## Dill equations with residual absorption: two sheets and one integral

**Premises.** A model layer of thickness $d$ contains a bleachable nitrone in an absorbing binder. Light enters at $z=0$, travels towards $+z$ and is not reflected.

- $I$ is the intensity and $m$ the unbleached nitrone fraction, with $m=1$ before exposure.
- $A$ is the bleachable and $B$ the residual absorption coefficient (natural-logarithm convention); $C$ is the bleaching constant.
- $A,B\ge 0$ with $A+B>0$, and $C>0$; all three are constant.
- $E=\int I(0,t)\,dt>0$ is the incident dose.

The Dill equations are

$$\frac{\partial I}{\partial z}=-(Am+B)I,\qquad \frac{\partial m}{\partial t}=-CIm .$$

### 1. Two-sheet model

Put the absorption of the layer into two sheets, $j=0,1$, each standing for a thickness $\Delta=d/2$ with $\Delta(A+B)<1$. Sheet $j$ receives $I_j$ and passes on

$$I_{j+1}=I_j\,[1-\Delta(Am_j+B)],\qquad \frac{dm_j}{dt}=-CI_jm_j .$$

$I_2$ is the intensity at the rear plane, and $m_2$ is the unbleached fraction of a non-absorbing trace of nitrone there, with the same $C$.

Define the scaled local dose $u_j=C\int I_j\,dt$. The rate equation gives two facts:

$$m_j=e^{-u_j},\qquad C\int I_jm_j\,dt=1-m_j .$$

Multiply the transmission rule by $C$ and integrate over time:

$$u_{j+1}=u_j-\Delta f(u_j),\qquad f(u)=A(1-e^{-u})+Bu .$$

The time history has dropped out. The closed solution is

$$u_0=CE,\qquad u_1=CE-\Delta\,[A(1-e^{-CE})+B\,CE],$$
$$u_2=u_1-\Delta\,[A(1-e^{-u_1})+Bu_1].$$

Since $f(u)\le(A+B)u$, every $u_j$ stays positive. Dividing each step by $f(u_j)$ and adding gives

$$d=\sum_{j=0}^{1}\frac{u_j-u_{j+1}}{f(u_j)} .\tag{1}$$

Thickness is a finite sum over local dose.

### 2. General statement: continuous layer

Let $u(z,E)=C\int I\,dt$, so $m=e^{-u}$. The same time integration, applied to the first Dill equation, gives

$$\frac{\partial u}{\partial z}=-f(u),\qquad u(0,E)=CE .$$

Separate variables, then substitute $y=e^{-v}$, $dv=-dy/y$:

$$z=\int_{u(z,E)}^{CE}\frac{dv}{f(v)}
=\int_{m(0,E)}^{m(z,E)}\frac{dy}{y\,[A(1-y)-B\ln y]},\qquad m(0,E)=e^{-CE}.\tag{2}$$

Sum (1) is the Riemann sum of the first integral in (2), with $1/f$ taken at the upper end of each dose interval.

**Intensity.** Differentiate (2) with respect to $CE$ at fixed $z$:

$$\frac{I(z)}{I(0)}=\frac{\partial u}{\partial (CE)}=\frac{f(u)}{f(CE)} .$$

**Two limits.**

- $B=0$: $\;m=\dfrac{m(0,E)}{m(0,E)+[1-m(0,E)]\,e^{-Az}}$.
- $A=0$: $\;m=\exp(-CE\,e^{-Bz})$.

### 3. From sum to integral

For $N$ sheets set $\Delta=d/N$, again with $\Delta(A+B)<1$. The function $1/f$ decreases with $u$, so the sum lies below the integral. On each interval the deficit is at most the interval length times the change of $1/f$. The largest interval is $\Delta f(CE)$; adding the changes gives

$$0<\int_{u_N}^{CE}\frac{dv}{f(v)}-d\;\le\;\Delta\left[\frac{f(CE)}{f(u_N)}-1\right].\tag{3}$$

Also $u_N\ge CE\,[1-(A+B)d/N]^N$, which tends to $CE\,e^{-(A+B)d}>0$. The bracket in (3) therefore stays bounded, and the right side vanishes as $N\to\infty$. The sheet model goes over into (2).

The left inequality also gives a sign: at finite $N$ the sheet model has less dose at the rear, hence more unbleached nitrone, than the continuous layer.

### 4. Numbers

Wavelength 405 nm, $d=$ 500 nm, $E=$ 0.15 J/cm². Assumed model parameters: $A=$ 10⁴ cm⁻¹, $B=$ 2 × 10³ cm⁻¹, $C=$ 10 cm²/J. Then $CE=$ 1.50 and $m(0,E)=$ 0.223. The middle plane of the sheet model has $u_1=$ 1.23 and $m_1=$ 0.292.

| Rear plane | Two sheets | Integral (2) |
|---|---|---|
| scaled dose $u$ | 0.9923 | 1.020 |
| unbleached fraction $m$ | 0.3707 | 0.3607 |
| $I/I(0)$ at the end of exposure | 0.7842 | 0.7830 |

The sheet intensity ratio is $[1-\Delta(Am_0+B)][1-\Delta(Am_1+B)]$; the continuous one is $f(u)/f(CE)$.

**Comparison in depth.** Insert the two-sheet value $m_2$ as the upper limit of (2). The integral returns 533 nm instead of 500 nm. The excess is 32.7 nm, below the bound 75.3 nm from (3).

The two-sheet model leaves more unbleached nitrone than the continuous layer at both the middle and the rear plane, as the plot of $m$ against depth shows for $E=$ 0.15 J/cm² and the same $A$, $B$ and $C$. The curve is continued beyond $z=d$, as for a thicker layer, and reaches the level $m_2$ only at 533 nm.

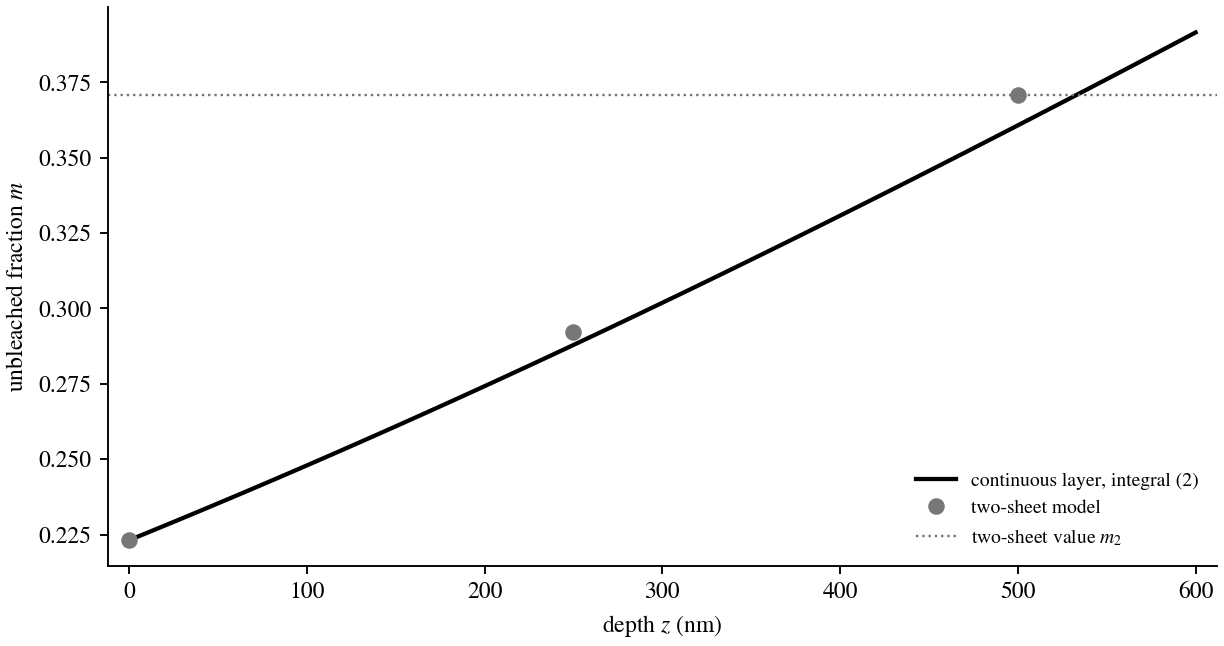

**Result.** In the two-sheet model, sum (1) holds identically; in the continuous layer, integral (2) takes its place. Both follow from one step: integrating over time turns bleaching into $1-m$ and residual absorption into $-B\ln m$.